# Steady debonding beside a plastic metal layer

**Conventions.** The debond runs in the $+x$ direction, and the metal fills $0<y<h$. Strains are small, temperature is fixed, and the motion is slow enough for static equilibrium. Tension is positive. All energies per area refer to the debonded area. "Wake" means far behind the debond front, where the interface is fully separated and the fields no longer change.

I define $G$ as the work that everything outside the metal and the interface hands over to them, per unit of new debonded area. This definition fixes where the elastic energy of the metal is counted. $\Gamma_0$ is the work of separation of the interface itself.

## Problem 1. What does a moving front leave behind?

Let $w=\int\sigma_{ij}\,d\varepsilon_{ij}$ be the stress work per volume done on a material point since it was far ahead of the front. Find $G$ in steady state.

**Solution.** I take a fixed piece of the layer, $x_1<x<x_2$, with $x_1$ in the wake and $x_2$ far ahead. In steady state $w$ depends on $x$ and the front position $a$ through $x-a$ alone. The stress work stored or spent in the piece is

$$W(a)=\int_0^h\!dy\int_{x_1}^{x_2}w(x-a,y)\,dx .$$

Since $\partial w/\partial a=-\partial w/\partial x$,

$$\frac{dW}{da}=\int_0^h\left[w(x_1-a,y)-w(x_2-a,y)\right]dy=\int_0^h w_{\rm wake}(y)\,dy ,$$

because $w=0$ far ahead. Work that a point takes up near the front and gives back before it reaches the wake drops out.

By the principle of virtual work, the work handed over equals the stress work in the metal plus the work of the interface tractions. The latter is $\Gamma_0$ per area. Hence

$$G=\Gamma_0+\int_0^h w_{\rm wake}\,dy .$$

## Problem 2. Which part is plastic, and which is elastic?

Split $w_{\rm wake}$, and find what changes if the elastic energy of the metal is counted on the side of the driving force.

**Solution.** I write $d\varepsilon_{ij}=d\varepsilon^e_{ij}+d\varepsilon^p_{ij}$. The elastic part has a potential $w_e$ with $\sigma_{ij}\,d\varepsilon^e_{ij}=dw_e$, so it integrates to a difference of end values:

$$w_{\rm wake}=w_p+w_r,\qquad w_p=\int\sigma_{ij}\,d\varepsilon^p_{ij},\qquad w_r=w_e^{\rm wake}-w_e^{\rm initial}.$$

This gives the steady-state toughness

$$\boxed{G=\Gamma_0+\int_0^h (w_p+w_r)\,dy}$$

Here $w_p$ is the whole plastic work, whether it ends as heat or as energy of defects. The term $w_r$ is a difference and can have either sign.

Now let $G_{\rm tot}$ be the release rate of the loads and of all elastic energy, that of the metal included. The metal gains $\int w_r\,dy$ per area, so $G_{\rm tot}=G-\int w_r\,dy$, and

$$G_{\rm tot}=\Gamma_0+\int_0^h w_p\,dy .$$

The two statements describe the same debond. Adding $w_r$ to the balance for $G_{\rm tot}$ would count it twice.

## Problem 3. How does a laterally held cubic layer respond?

To evaluate $w_p$ and $w_r$ I need a stress history. My model is a layer whose in-plane strain is held fixed by a rigid flat base while a normal stress $s$ acts on it. The layer is a cubic crystal with a body diagonal of the cube along $y$. Find its elastic response and the energy of an equal biaxial stress.

**Solution.** Let the normal strain be $\varepsilon_n$ and both in-plane strains $\varepsilon_t$. With $\mathbf n=(1,1,1)/\sqrt{3}$ the strain tensor is $\varepsilon_t\,\mathbf 1+(\varepsilon_n-\varepsilon_t)\,\mathbf n\mathbf n$. In the cube axes its traceless part has off-diagonal entries alone, all equal, and these respond with twice $C_{44}$ as factor. The trace responds with the bulk modulus. So, with

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=C_{44},$$

the normal stress $s$ and the in-plane stress $t$ obey

$$\frac{s+2t}{3}=K(\varepsilon_n+2\varepsilon_t),\qquad s-t=2\mu(\varepsilon_n-\varepsilon_t).$$

If $\varepsilon_t$ stays fixed and $\varepsilon_n$ grows by $e$, then

$$\Delta s=Me,\qquad \Delta(s-t)=2\mu e,\qquad M=K+\frac{4\mu}{3} .$$

For $s=0$ and an in-plane stress $t$, the two relations give $\varepsilon_t=t\left(\frac{2}{9K}+\frac1{6\mu}\right)$. The energy density is $t\varepsilon_t$, hence

$$w_e=\frac{M}{6K\mu}\,t^2 .$$

## Problem 4. One pull and release, with yield on the way up

The layer starts with $s=0$ and in-plane stress $\sigma_0$, where $|\sigma_0|\le Y$. It yields without hardening at $|s-t|=Y$. Plastic flow keeps the volume and is equal in both in-plane directions. The normal stress rises to $T$ and returns to zero. Find $w_p$ and $w_r$ when yield occurs during the rise alone.

**Solution.** Let $q=s-t$. It starts at $-\sigma_0$ and grows by $2\mu e$, so it reaches $+Y$ at the normal stress

$$s_y=\frac{M}{2\mu}(Y+\sigma_0).$$

For $T>s_y$ the layer then flows at $q=Y$. Its mean stress still follows $K$, and since $q$ is constant, $ds=K\,de$.

Let $\eta$ be the normal plastic strain, with $-\eta/2$ in each in-plane direction. The elastic part of $\varepsilon_n-\varepsilon_t$ must stay constant, so $de=\frac{3}{2}\,d\eta$. The plastic work increment is $s\,d\eta-t\,d\eta=Y\,d\eta$. Therefore

$$w_p=\frac{2Y}{3K}(T-s_y).$$

Elastic release to $s=0$ lowers $q$ by twice $\mu T/M$. The final in-plane stress is

$$t_f=\frac{2\mu}{M}\,T-Y,\qquad w_r=\frac{M}{6K\mu}\left(t_f^2-\sigma_0^2\right).$$

There is an independent route to the sum. The in-plane strain is fixed, so all stress work is $\int s\,de$, and the closed pull gives

$$w_p+w_r=\frac{s_y^2}{2M}+\frac{T^2-s_y^2}{2K}-\frac{T^2}{2M}=\frac{2\mu}{3KM}\left(T^2-s_y^2\right).$$

Inserting $t_f$ and $s_y$ into the separate terms reproduces this.

The sign of $w_r$ shows in a special case. Let $\sigma_0=-Y$ and $T=MY/(2\mu)$. Then $s_y=0$ and $t_f=0$: the layer enters compressed and leaves free of stress. Here $w_r=-w_p/2$, so half of the plastic work is paid by the initial elastic energy, and $G$ has to supply the other half.

## Problem 5. Yield on the way down as well

Find the peak stress above which the release itself causes plastic flow, and extend the energies.

**Solution.** After flow at $q=+Y$, elastic release reaches $q=-Y$ once $s$ has dropped by

$$s_r=\frac{MY}{\mu}.$$

Reverse flow therefore occurs for $T>s_r$. Since $\sigma_0\le Y$, $s_r\ge s_y$. From $s=T-s_r$ down to zero the slope is again $K$, and $q$ stays at $-Y$. Both the plastic strain increment and $q$ have changed sign, so the plastic work is positive:

$$w_p=\frac{2Y}{3K}\left[(T-s_y)+(T-s_r)\right],\qquad t_f=Y,\qquad w_r=\frac{M}{6K\mu}(Y^2-\sigma_0^2).$$

The area of the stress–strain path gives the sum

$$w_p+w_r=\frac{2\mu}{3KM}\left(2Ts_r-s_r^2-s_y^2\right).$$

At $T=s_r$ it joins the result of Problem 4. Above $s_r$ the sum grows linearly with $T$, because the trapped stress is capped at $Y$ and further peak stress adds plastic work alone.

## Problem 6. Initial stress that varies through the thickness

Let $\sigma_0(y)=\bar\sigma+g\,(2y/h-1)$, with $|\sigma_0|\le Y$ everywhere and $T$ above the largest $s_y$. Carry out the integral over $y$.

**Solution.** The normal stress $s$ is the same at every $y$ of a column, and $s_r$ does not contain $\sigma_0$. In the sum $w_p+w_r$ the initial stress enters through $s_y^2$ alone. With angle brackets for the thickness average,

$$\langle s_y^2\rangle=\left(\frac{M}{2\mu}\right)^2\left[(Y+\bar\sigma)^2+\frac{g^2}{3}\right].$$

So

$$\int_0^h(w_p+w_r)\,dy=h\,\frac{2\mu}{3KM}\times\begin{cases}T^2-\langle s_y^2\rangle, & T\le s_r\\ 2Ts_r-s_r^2-\langle s_y^2\rangle, & T>s_r.\end{cases}$$

The separate terms need $\langle s_y\rangle=M(Y+\bar\sigma)/(2\mu)$ and $\langle\sigma_0^2\rangle=\bar\sigma^2+g^2/3$. At fixed mean stress a gradient lowers $G$.

## Problem 7. Can the interface let go smoothly?

Let the interface stay closed up to the traction $T$ and then soften linearly to zero at an opening $\delta_f$. Behind it lies an elastic barrier of thickness $h_b$ and normal stiffness $M_b$, whose in-plane strain is also fixed. The total separation $\Delta$ of the outer faces is prescribed and grows. Find $G$ directly, and the condition for a smooth release.

**Solution.** The interface work is the triangle $\Gamma_0=T\delta_f/2$. While it softens, $\delta=\delta_f(1-s/T)$. The metal and barrier shrink as $s$ falls. Thus

$$-\frac{d\Delta}{ds}=\frac{\delta_f}{T}-\frac{h}{M}-\frac{h_b}{M_b}$$

during elastic release, with $h/K$ in place of $h/M$ during reverse flow. A growing $\Delta$ can drive the whole release if this stays positive. Since $K<M$, a sufficient condition for both cases is

$$\frac{2\Gamma_0}{T^2}>\frac hK+\frac{h_b}{M_b}.$$

The outer face hands over $G=\int s\,d\Delta$. The barrier takes up $h_bT^2/(2M_b)$ and returns it. The interface contributes $\Gamma_0$, and the metal contributes the path area found above, so $G=\Gamma_0+\int(w_p+w_r)\,dy$ follows again.

The smoothness condition also bounds the gain. In both cases of Problem 6 the stress factor is at most $T^2$, since $2Ts_r-s_r^2=T^2-(T-s_r)^2$. With $hT^2/K<2\Gamma_0$,

$$G<\Gamma_0\left(1+\frac{4\mu}{3M}\right)=\Gamma_0\left(2-\frac KM\right).$$

This bound belongs to the held-column model with linear softening and the stated condition.

## Problem 8. Al pad beside a TiN barrier

An Al pad of thickness 1000 nm sits on a rigid flat base. Its upper face meets a TiN barrier of thickness 50 nm. A backing plate lifts the barrier off with an imposed radius of curvature $R=$ 200 mm. I assume that the barrier keeps its in-plane strain, and that both films have a body diagonal of the cube along the normal. Find $G$ for two peak tractions.

**Data.** For Al at room temperature I use the compiled values listed by Blaschke: $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. For TiN I use those listed by X. Wang et al. (2016): 625 GPa, 165 GPa and 163 GPa in the same order.

The assumed model parameters are:

- yield stress $Y=$ 100 MPa;
- initial stress with $\bar\sigma=$ 50 MPa and $g=$ 20 MPa;
- work of separation $\Gamma_0=$ 4 J/m²;
- peak traction $T=$ 380 MPa in case A and 600 MPa in case B.

**Solution.** The Al moduli are $K=$ 75.9 GPa and $M=$ 114 GPa. For the barrier $M_b=$ 536 GPa.

The average first-yield stress is $\langle s_y\rangle=$ 301 MPa, and its largest value through the thickness is 341 MPa. Reverse flow starts at $s_r=$ 401 MPa. Case A lies between the last two values, so the pad yields on the way up alone. Case B lies above $s_r$, so it yields both ways.

Next I check the smooth release. The metal and barrier need $h/K+h_b/M_b=$ 13.3 nm/GPa. The value of $2\Gamma_0/T^2$ is 55.4 nm/GPa in case A and 22.2 nm/GPa in case B. Both satisfy the condition.

The held-column model also needs a traction that varies slowly along $x$. The imposed shape is $\Delta=x^2/(2R)$, with $x$ here measured backwards from the start of the lift. The traction falls from $T$ to zero between the separations $\Delta_m$ and $\Delta_f$, over the distance

$$\ell=\sqrt{2R}\left(\sqrt{\Delta_f}-\sqrt{\Delta_m}\right).$$

Here

$$\Delta_m=h\left[\frac{\langle s_y\rangle}{M}+\frac{T-\langle s_y\rangle}{K}\right]+\frac{h_bT}{M_b},$$

$$\Delta_f=\frac{2\Gamma_0}{T}+h\left[\min(T,s_r)-\langle s_y\rangle\right]\left(\frac1K-\frac1M\right).$$

I get $\ell=$ 53.9 µm in case A and 22.7 µm in case B, which is 53.9 and 22.7 pad thicknesses.

The integrals of Problems 4 to 6 then give the following energies, all in J/m²:

| Case | $T$ (MPa) | $\int w_p\,dy$ | $\int w_r\,dy$ | $G$ | $G_{\rm tot}$ |
|---|---|---|---|---|---|
| A | 380 | 0.0696 | 0.0474 | 4.12 | 4.07 |
| B | 600 | 0.438 | 0.0649 | 4.50 | 4.44 |

The net gain in the metal's elastic energy makes up 40.5 % of the metal's contribution in case A and 12.9 % in case B. Its share is smaller in case B, where the final in-plane stress has reached its cap $Y$ and plastic work continues to grow with $T$.

The peak traction $T$ is varied in the figure, which shows the metal's plastic and elastic contributions and their sum $G-\Gamma_0$ for the pad with $h=$ 1000 nm, $Y=$ 100 MPa, $\bar\sigma=$ 50 MPa and $g=$ 20 MPa. At $s_r=$ 401 MPa the elastic part stops growing, while the plastic part becomes steeper because the release now adds plastic flow of its own.

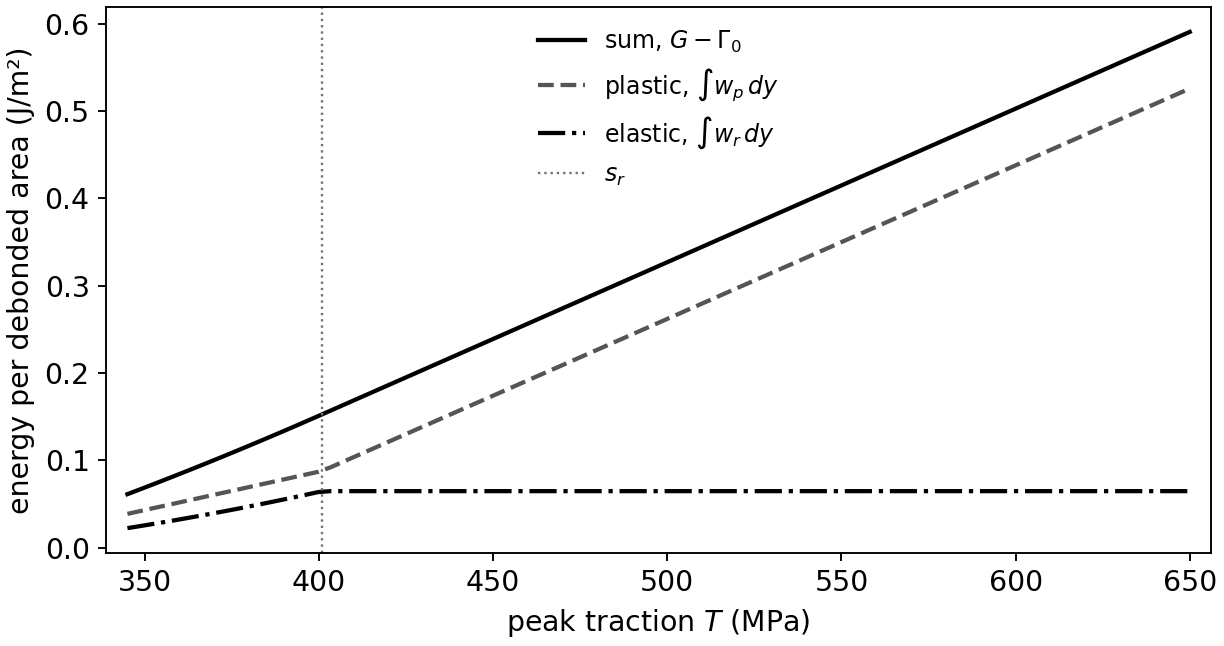

The bound of Problem 7 is $G<$ 5.33 J/m², and both cases respect it. The last two columns describe the same debond: $G$ counts the release outside the metal, while $G_{\rm tot}$ also takes the change of the metal's own elastic energy into account. These toughness values are those of the model, since they rest on the assumed yield stress, initial stress, traction and work of separation.